Dear colleague,

A spin driven by a linearly oscillating field obeys a slow Rabi equation whose resonance lies above the Larmor frequency by $\Omega^2/4\omega_0$. Below I derive this twice, for a model you could drive on a chip: one electron spin in a gate-defined silicon quantum dot, with a static field along $z$ and a microwave line that produces a field along $x$.

## Model and conventions

The Hamiltonian is
$$H=\tfrac12\hbar\omega_0\sigma_z+\hbar\Omega\cos(\omega t)\,\sigma_x .$$
The state $|\!\uparrow\rangle$ is the upper level, and $\sigma_+=|\!\uparrow\rangle\langle\downarrow\!|$, $\sigma_-=\sigma_+^\dagger$, so $\sigma_x=\sigma_++\sigma_-$. For a scalar $g>0$ and a field $B_1\cos\omega t$ along $x$, $\hbar\Omega=g\mu_BB_1/2$. All frequencies in formulas are angular; those quoted in MHz are divided by $2\pi$. Define
$$\Delta=\omega_0-\omega,\qquad \varepsilon=\Omega/\omega\ll1,\qquad d=\Delta/\Omega=O(1).$$

Both routes lead to the same probability of finding the opposite spin after a start in $|\!\uparrow\rangle$:
$$P(t)=\frac{\Omega^2}{W^2}\sin^2\frac{Wt}{2}+O(\varepsilon),\qquad W=\sqrt{\Omega^2+\delta^2},\qquad \delta=\omega_0-\omega+\frac{\Omega^2}{4\omega},$$
for times up to a fixed multiple of $\omega_0/\Omega^2$. I call the drive frequency with $\delta=0$ the resonance.

## Route 1: multiple scales

**Rotating frame.** Put $\psi=e^{-i\omega t\sigma_z/2}c$ and $\tau=\omega t$. Since $\sigma_\pm$ acquires the factor $e^{\pm i\tau}$, the Schrödinger equation becomes
$$i\frac{dc}{d\tau}=\varepsilon(K+V)c,$$
$$K=\tfrac12(d\,\sigma_z+\sigma_x),\qquad V=\tfrac12\left(\sigma_+e^{2i\tau}+\sigma_-e^{-2i\tau}\right).$$

Plain perturbation theory gives the first correction $-i\varepsilon\tau Kc(0)$ plus bounded terms. The first piece is secular: it grows to order one when $\tau\sim1/\varepsilon$.

**Expansion.** Let the leading amplitude $A$ vary only on the slow scales $\varepsilon\tau$ and $\varepsilon^2\tau$, and write
$$c=A+\varepsilon c_1+\varepsilon^2c_2+\dots,\qquad \frac{d}{d\tau}=D_0+\varepsilon D_1+\varepsilon^2D_2+\dots,\qquad D_0A=0 .$$

**First order.** The terms of order $\varepsilon$ are
$$iD_0c_1=(K+V)A-iD_1A .$$
A constant right-hand side would make $c_1$ grow linearly in $\tau$. Its removal requires
$$iD_1A=KA,$$
which is the Rabi equation. The rest integrates to $c_1=QA$, with the integration constant chosen so that $Q$ has zero mean:
$$Q=-\tfrac14\left(\sigma_+e^{2i\tau}-\sigma_-e^{-2i\tau}\right),\qquad iD_0Q=V .$$

**Second order.** Because $iD_1c_1=QKA$,
$$iD_0c_2=\big([K,Q]+VQ\big)A-iD_2A .$$
The commutator has zero mean. In the product, $\sigma_\pm^2=0$ leaves
$$VQ=\tfrac18(\sigma_+\sigma_--\sigma_-\sigma_+)=\tfrac18\sigma_z .$$
This constant is the second secular source, and its removal requires
$$iD_2A=\tfrac18\sigma_zA .$$
What remains gives a bounded $c_2=RA$, where
$$R=\tfrac d8\left(\sigma_+e^{2i\tau}-\sigma_-e^{-2i\tau}\right)-\tfrac i8\sigma_z\sin2\tau .$$

**Joining the two conditions.** Since $[K,\sigma_z/8]=-i\sigma_y/8\neq0$, the conditions cannot be solved as commuting partial derivatives of a function of two independent slow times. I therefore read $D_1A$ and $D_2A$ as successive parts of one slow rate of change and add them:
$$i\frac{dA}{dt}=\omega\left(\varepsilon K+\tfrac{\varepsilon^2}{8}\sigma_z\right)A=GA,\qquad G=\tfrac12(\delta\sigma_z+\Omega\sigma_x).$$

As $G^2=W^2/4$,
$$e^{-iGt}=\cos\frac{Wt}{2}-\frac{2iG}{W}\sin\frac{Wt}{2}.$$
The off-diagonal element gives the stated $P(t)$.

**Time range.** Insert $(1+\varepsilon Q+\varepsilon^2R)A$ into the full equation. The terms of order $\varepsilon$ and $\varepsilon^2$ cancel, and a bounded residual of order $\varepsilon^3$ remains. The full evolution is unitary, so this residual adds an error of at most order $\varepsilon^3\tau$. Setting $A(0)=c(0)$ and dropping $Q$ and $R$ from the final state cost order $\varepsilon$. The total is $O(\varepsilon)$ while $\tau\lesssim1/\varepsilon^2$, that is, for $t$ up to order $\omega_0/\Omega^2$.

## Route 2: Floquet components

**A chain of amplitudes.** This route starts again from $H$, without slow times. Seek solutions
$$\psi(t)=e^{-i(\omega/2+\mu)t}\sum_n x_ne^{in\omega t}|s_n\rangle,$$
with $s_n=\uparrow$ for even $n$ and $s_n=\downarrow$ for odd $n$. The drive flips the spin and changes $n$ by one, so
$$\mu x_n=E_nx_n+\tfrac\Omega2(x_{n-1}+x_{n+1}),\qquad E_n=\left(n-\tfrac12\right)\omega+(-1)^n\tfrac{\omega_0}{2}.$$

The pair $E_0=\Delta/2$, $E_1=-\Delta/2$ is nearly degenerate. I look for the two solutions with $\mu=O(\Omega)$. Every other $E_n$ then differs from $\mu$ by at least $2\omega-O(\Omega)$.

**Eliminating the outer components.** To the left of the pair, define $r_n=x_{n-1}/x_n$ for $n\le0$. The chain gives
$$r_n=\frac{\Omega/2}{\mu-E_{n-1}-(\Omega/2)r_{n-1}} .$$
Cut the chain far away, where $r=0$. For sufficiently small $\varepsilon$ each denominator exceeds $\omega$, hence $0<r_n<\varepsilon/2$. A change in $r_{n-1}$ alters $r_n$ by less than $\varepsilon^2/4$ times as much, so the cut can be moved to infinity.

With $E_{-1}=-(\omega_0+3\omega)/2$, and with $E_2=(\omega_0+3\omega)/2$ for the same elimination on the right,
$$\frac{x_{-1}}{x_0}=\frac{\Omega}{4\omega}+O(\varepsilon^2),\qquad \frac{x_2}{x_1}=-\frac{\Omega}{4\omega}+O(\varepsilon^2).$$

**The central pair.** Substitution into the equations for $n=0$ and $n=1$ yields
$$\mu\begin{pmatrix}x_0\\x_1\end{pmatrix}=\left[\frac12\begin{pmatrix}\Delta+\dfrac{\Omega^2}{4\omega}&\Omega\\ \Omega&-\Delta-\dfrac{\Omega^2}{4\omega}\end{pmatrix}+O(\varepsilon^3\omega)\right]\begin{pmatrix}x_0\\x_1\end{pmatrix}.$$
The roots are
$$\mu_\pm=\pm\tfrac12W+O(\varepsilon^3\omega).$$

These roots provide two independent solutions, enough to represent any spin state. In each, the outer components sum to $O(\varepsilon)$. Matching their combination to $|\!\uparrow\rangle$ at $t=0$ gives the lower-state amplitude $-i(\Omega/W)\sin(Wt/2)$, up to a phase factor and $O(\varepsilon)$. The error in $\mu_\pm$ causes a phase error of order $\varepsilon^3\omega t$, which is again $O(\varepsilon)$ for $t$ up to order $\omega_0/\Omega^2$.

## The resonance, and a way for you to read it

Setting $\delta=0$ gives $\omega=\omega_0+\Omega^2/4\omega$, hence
$$\boxed{\;\omega_{\rm res}=\omega_0+\frac{\Omega^2}{4\omega_0}+O\!\left(\frac{\Omega^3}{\omega_0^2}\right)\;}$$

If $\Omega$ is the same at both drive frequencies and $\omega_0$ is known independently with an error much smaller than the shift, the shift can be read from the Rabi frequencies on the two flanks. Drive at $\omega_0-\Omega$ and at $\omega_0+\Omega$. Then $\delta=\pm\Omega+\Omega^2/4\omega_0$ up to third order, and expansion of $W$ gives
$$W(\omega_0-\Omega)-W(\omega_0+\Omega)=\sqrt2\,\frac{\Omega^2}{4\omega_0}+O\!\left(\frac{\Omega^3}{\omega_0^2}\right).$$
Without the shift, the two values would be equal.

For the model dot I assume $\omega_0/2\pi=$ 400 MHz and $\Omega/2\pi=$ 20 MHz. The shift is then 0.250 MHz, and $\omega_0/\Omega^2$ is 159 ns. I also diagonalised the Floquet chain numerically, keeping the twenty components $n=-9,\dots,10$:

| Drive (MHz) | $W/2\pi$ from the formula (MHz) | $W/2\pi$ from the chain (MHz) |
|---|---|---|
| 380 | 28.471 | 28.464 |
| 420 | 28.116 | 28.110 |

The chain's flank difference is 0.354 MHz; dividing it by $\sqrt2$ returns the shift to within one per cent. At the lower drive frequency and $t=\omega/\Omega^2$, the formula gives $P=$ 0.330 and the chain gives 0.339. They differ by less than $\varepsilon=$ 0.0526.

The drive frequency is varied across the resonance, with $\omega_0/2\pi=$ 400 MHz and $\Omega/2\pi=$ 20 MHz held fixed, and the excess of $W$ over $\Omega$ is plotted from the formula, once in full and once with the shift left out of $\delta$. The minimum, where $W=\Omega$, lies at the Larmor frequency without the shift and 0.250 MHz above it with the shift.

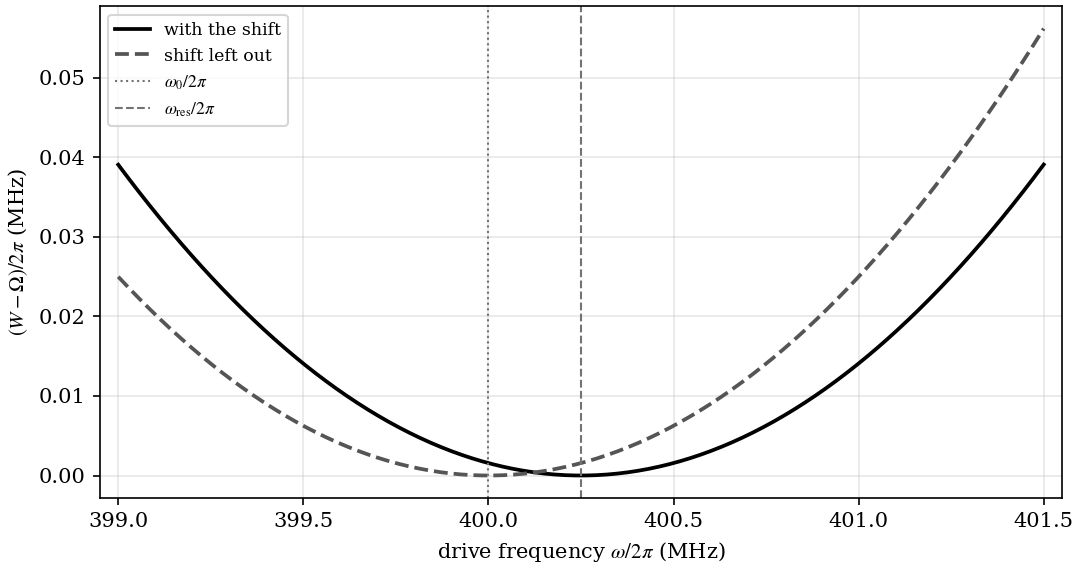

## What each route assumes

Both routes assume an isolated two-level spin, a classical drive of constant amplitude perpendicular to the static field, $\Omega\ll\omega_0$, $|\Delta|$ at most of order $\Omega$, and times up to order $\omega_0/\Omega^2$.

**Route 1** assumes that the motion separates into a slow amplitude and bounded fast corrections. The zero-mean choice of $Q$ fixes what is called the slow amplitude. Adding the two solvability conditions into one equation is part of the method, and the residual estimate justifies it.

**Route 2** assumes strict periodicity of $H$, which permits the Floquet form. It also needs one nearly degenerate pair, with all other components separated from it by at least $2\omega-O(\Omega)$, so that they can be eliminated. It uses neither averaging nor a solvability condition.